\section*{Closest approach in a Coulomb collision at given deflection}

\subsection*{Setting and conventions}

A boron ion ($^{11}$B) of laboratory kinetic energy $E=$ 3 MeV strikes a silicon nucleus ($^{28}$Si) and is thrown through a large angle. We want the smallest distance $r_0$ between the two nuclei and the impact parameter $p$ that belongs to the deflection.

The model has three premises. The nuclei are bare point charges that repel each other by Coulomb's law. The silicon nucleus is free and initially at rest. The motion is non-relativistic. In SI units the potential energy at separation $r$ is
\begin{equation}
V(r)=\frac{A}{r},\qquad A=\frac{Z_1Z_2e^2}{4\pi\varepsilon_0},
\label{eq:V}
\end{equation}
with index 1 for the ion and index 2 for the target. The inputs are $Z_1=$ 5, $Z_2=$ 14, $M_1=$ 11.009 amu and $M_2=$ 27.977 amu.

The deflection $\Theta$ is the centre-of-mass angle, that is, the angle through which the relative velocity turns, with $0<\Theta\le\pi$. We abbreviate $s=\sin(\Theta/2)$. The impact parameter is the distance between the ion's incoming straight line and the parallel line through the target's initial position. The worked case is $\Theta=$ 150$^\circ$.

\subsection*{Wrong attempt: laboratory energy in the orbit equation}

\textbf{This attempt is wrong, and so is its answer.} Its quantities carry a tilde.

The ion arrives with energy $E$, so the attempt writes the energy of the orbit as
\begin{equation}
E=\frac{M_1}{2}\dot r^2+E\,\frac{\tilde p^{\,2}}{r^2}+\frac{A}{r}
\qquad\text{(wrong)}.
\label{eq:wrongline}
\end{equation}
It then defines a head-on distance from the same energy,
\begin{equation}
\tilde d=\frac{A}{E}\qquad\text{(wrong)},
\label{eq:wrongd}
\end{equation}
and integrates the orbit. The outcome is
\begin{equation}
\tilde r_0=\frac{\tilde d}{2}\left(1+\frac1s\right),\qquad
\tilde p=\frac{\tilde d}{2}\cot\frac{\Theta}{2}
\qquad\text{(wrong)}.
\label{eq:wrongr}
\end{equation}
With the inputs above, $\tilde d=$ 33.6 fm. At $\Theta=$ 150$^\circ$ the attempt reports a closest approach of 34.2 fm and an impact parameter of 4.50 fm. Both values are wrong.

\subsection*{The symptom: more energy than the ion brought}

Add up the energy at the reported closest approach. By \eqref{eq:wrongd} and \eqref{eq:wrongr} the potential energy there would be
\begin{equation}
\frac{A}{\tilde r_0}=E\,\frac{\tilde d}{\tilde r_0}=\frac{2s}{1+s}\,E ,
\label{eq:potwrong}
\end{equation}
which is 2.95 MeV in the worked case.

The pair also has kinetic energy. For any two velocities $\mathbf v_1$ and $\mathbf v_2$ with total momentum $\mathbf P$,
\begin{equation}
\frac{M_1}{2}v_1^2+\frac{M_2}{2}v_2^2
=\frac{P^2}{2(M_1+M_2)}+\frac{\mu}{2}\,|\mathbf v_1-\mathbf v_2|^2,
\qquad \mu=\frac{M_1M_2}{M_1+M_2}.
\label{eq:koenig}
\end{equation}
The forces between the nuclei are internal, so $P$ keeps its initial value $M_1v$, where $v$ is the initial speed of the ion. The kinetic energy therefore never falls below
\begin{equation}
\frac{(M_1v)^2}{2(M_1+M_2)}=\frac{M_1}{M_1+M_2}\,E ,
\label{eq:cmenergy}
\end{equation}
which is 0.847 MeV here. The sum of the two parts is at least 3.80 MeV, although the ion brought 3 MeV. The attempt violates energy conservation.

This simple test exposes the slip when the sum of \eqref{eq:potwrong} and \eqref{eq:cmenergy} exceeds $E$. With $\kappa=M_2/(M_1+M_2)$ the condition is
\begin{equation}
\frac{2s}{1+s}>\kappa
\quad\Longleftrightarrow\quad
s>\frac{\kappa}{2-\kappa}.
\label{eq:threshold}
\end{equation}
For boron on silicon it is met at every $\Theta$ above 68.1$^\circ$.

Adding the centre-of-mass term \eqref{eq:cmenergy} to the potential energy \eqref{eq:potwrong} gives the least total energy that the attempt implies, plotted here against $\Theta$ for boron on silicon at $E=$ 3 MeV. The potential energy alone never exceeds $E$ and reaches it only in the head-on collision, so by itself it would not reveal the slip. The sum crosses $E$ at 68.1$^\circ$ and stays above it at all larger deflections.

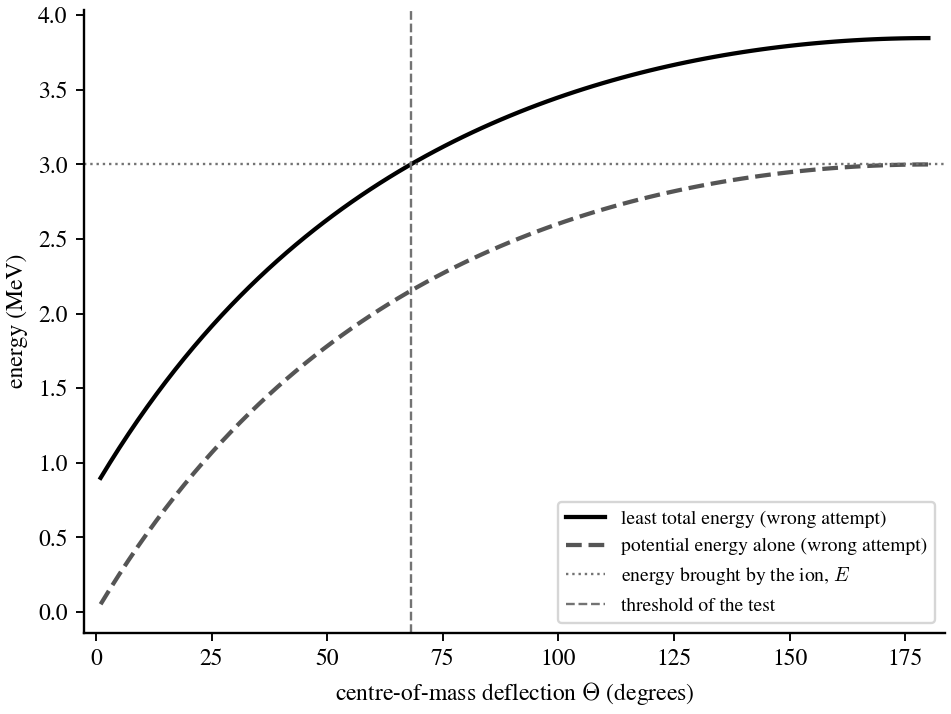

\subsection*{The faulty line}

The fault is in \eqref{eq:wrongline}, and \eqref{eq:wrongd} inherits it. The separation $r$ describes relative motion. Its inertia is the reduced mass $\mu$, not $M_1$, and its energy is the second term of \eqref{eq:koenig} plus the potential energy. The first term of \eqref{eq:koenig} is constant throughout the collision and cannot be turned into potential energy. Equation \eqref{eq:wrongline} spends it all the same.

The attempt solves a different problem: an ion repelled by an immobile centre. In the limit $M_2\to\infty$ the reduced mass tends to $M_1$ and $\kappa$ tends to 1, and \eqref{eq:wrongline} becomes correct.

\subsection*{Mended derivation}

\textbf{Energy available.} Before the collision the relative speed is $v$ and the potential energy vanishes. The energy of relative motion is
\begin{equation}
E_c=\frac{\mu v^2}{2}=\frac{M_2}{M_1+M_2}\,E=\kappa E .
\label{eq:Ec}
\end{equation}
This is the centre-of-mass energy. In the present setting it is 2.15 MeV.

\textbf{Radial equation.} The relative angular momentum is $\mu v p$ and is conserved because the force is central. With the polar angle $\varphi$ of the relative orbit, $r^2\dot\varphi=vp$. The rotational energy is then $\mu r^2\dot\varphi^2/2=E_c\,p^2/r^2$, and
\begin{equation}
E_c=\frac{\mu}{2}\dot r^2+E_c\frac{p^2}{r^2}+\frac{A}{r}.
\label{eq:radial}
\end{equation}
Define the head-on distance
\begin{equation}
d=\frac{A}{E_c}=\frac{Z_1Z_2e^2}{4\pi\varepsilon_0E_c}.
\label{eq:d}
\end{equation}
Division of \eqref{eq:radial} by $E_c$ gives
\begin{equation}
\dot r^2=v^2\left(1-\frac dr-\frac{p^2}{r^2}\right).
\label{eq:rdot}
\end{equation}

\textbf{Deflection.} Take $p>0$ first. The orbit is symmetric about the point of closest approach. Let $\varphi_0$ be the polar angle swept between that point and infinity, so that $\Theta=\pi-2\varphi_0$. Dividing $\dot\varphi$ by $|\dot r|$ and setting $u=1/r$, $u_0=1/r_0$, we find
\begin{equation}
\varphi_0=\int_0^{u_0}\frac{p\,du}{\sqrt{1-du_{\phantom{0}}\!-p^2u^2}},
\qquad\text{where } du_{\phantom{0}}\!\text{ under the root is the product } d\cdot u .
\label{eq:phi}
\end{equation}
Completing the square with $y=pu+d/(2p)$ and $W^2=1+d^2/(4p^2)$ turns the radicand into $W^2-y^2$. It vanishes at $u_0$, so the upper limit is $y=W$:
\begin{equation}
\varphi_0=\int_{d/(2p)}^{W}\frac{dy}{\sqrt{W^2-y^2}}
=\frac{\pi}{2}-\arcsin\frac{d}{2pW}.
\label{eq:phi2}
\end{equation}
Hence $\sin(\Theta/2)=d/(2pW)$. Since $W^2=1+d^2/(4p^2)$, this is equivalent to $\tan(\Theta/2)=d/(2p)$, or
\begin{equation}
p=\frac d2\cot\frac{\Theta}{2}.
\label{eq:p}
\end{equation}

\textbf{Closest approach.} At $r_0$ the radial velocity vanishes, and \eqref{eq:rdot} gives $r_0^2-d\,r_0-p^2=0$. The positive root is
\begin{equation}
r_0=\frac d2+\sqrt{\frac{d^2}{4}+p^2}.
\label{eq:root}
\end{equation}
Insert \eqref{eq:p} and use $1+\cot^2(\Theta/2)=1/s^2$ with $s>0$:
\begin{equation}
\boxed{\,r_0=\frac d2\left(1+\frac{1}{\sin(\Theta/2)}\right)\,}
\label{eq:r0}
\end{equation}
For $p=0$ the relative velocity reverses, so $\Theta=\pi$. Equation \eqref{eq:root} then gives $r_0=d$, in agreement with \eqref{eq:r0}.

\textbf{Energy check.} At 150$^\circ$ the mended result divides the energy as follows: 0.847 MeV in the centre-of-mass motion, 0.0373 MeV in the rotation of the pair and 2.12 MeV in the potential. Before rounding, the parts add up to $E$.

\subsection*{Size of the error}

The correct head-on distance is $d=$ 46.8 fm. At fixed $\Theta$ both lengths are proportional to the head-on distance, so
\begin{equation}
\frac{\tilde r_0}{r_0}=\frac{\tilde p}{p}=\frac{\tilde d}{d}=\frac{E_c}{E}=\kappa
\qquad(\text{for the ratio of } p:\ \Theta<\pi).
\label{eq:ratio}
\end{equation}
The slip makes both lengths too small by 28.2\%, whatever the angle. All lengths in the table are in fm.

\begin{center}
\begin{tabular}{ccccc}
$\Theta$ & $\tilde r_0$ (wrong) & $r_0$ & $\tilde p$ (wrong) & $p$\\
\hline
90$^\circ$ & 40.6 & 56.5 & 16.8 & 23.4\\
120$^\circ$ & 36.2 & 50.4 & 9.70 & 13.5\\
150$^\circ$ & 34.2 & 47.6 & 4.50 & 6.27
\end{tabular}
\end{center}

The error grows when the impact parameter is turned into a cross-section. By \eqref{eq:p}, $p$ decreases as $\Theta$ increases, so deflections of at least $\Theta$ come from impact parameters up to $p$. Their cross-section is $\pi p^2$. The slip multiplies it by $\kappa^2$ and makes it too small by 48.5\%.

\subsection*{If the impact parameter is given instead}

The ratio \eqref{eq:ratio} holds at fixed deflection. At fixed $p$, the wrong head-on distance also gives a wrong deflection $\tilde\Theta$:
\begin{equation}
\tan\frac{\tilde\Theta}{2}=\frac{\tilde d}{2p}=\kappa\tan\frac{\Theta}{2}.
\label{eq:fixedp}
\end{equation}
For the impact parameter $p=$ 6.27 fm, which truly leads to 150$^\circ$, the slip predicts 139$^\circ$. Equation \eqref{eq:root} with $\tilde d$ in place of $d$ then gives a closest approach of 34.7 fm instead of 47.6 fm, which is too small by 27.1\%.

\subsection*{From the centre-of-mass angle to the laboratory angle}

The angle in \eqref{eq:r0} is $\Theta$, so a laboratory angle $\theta$ of the ion has to be converted first. In the centre-of-mass frame the ion moves at speed $M_2v/(M_1+M_2)$ before and after the collision, and its direction turns by $\Theta$. The frame itself moves along the beam at $M_1v/(M_1+M_2)$. Adding the velocities gives
\begin{equation}
\cos\theta=\frac{\cos\Theta+M_1/M_2}{\sqrt{1+2(M_1/M_2)\cos\Theta+(M_1/M_2)^2}} .
\label{eq:lab}
\end{equation}
For boron on silicon, $\Theta=$ 150$^\circ$ corresponds to $\theta=$ 133$^\circ$.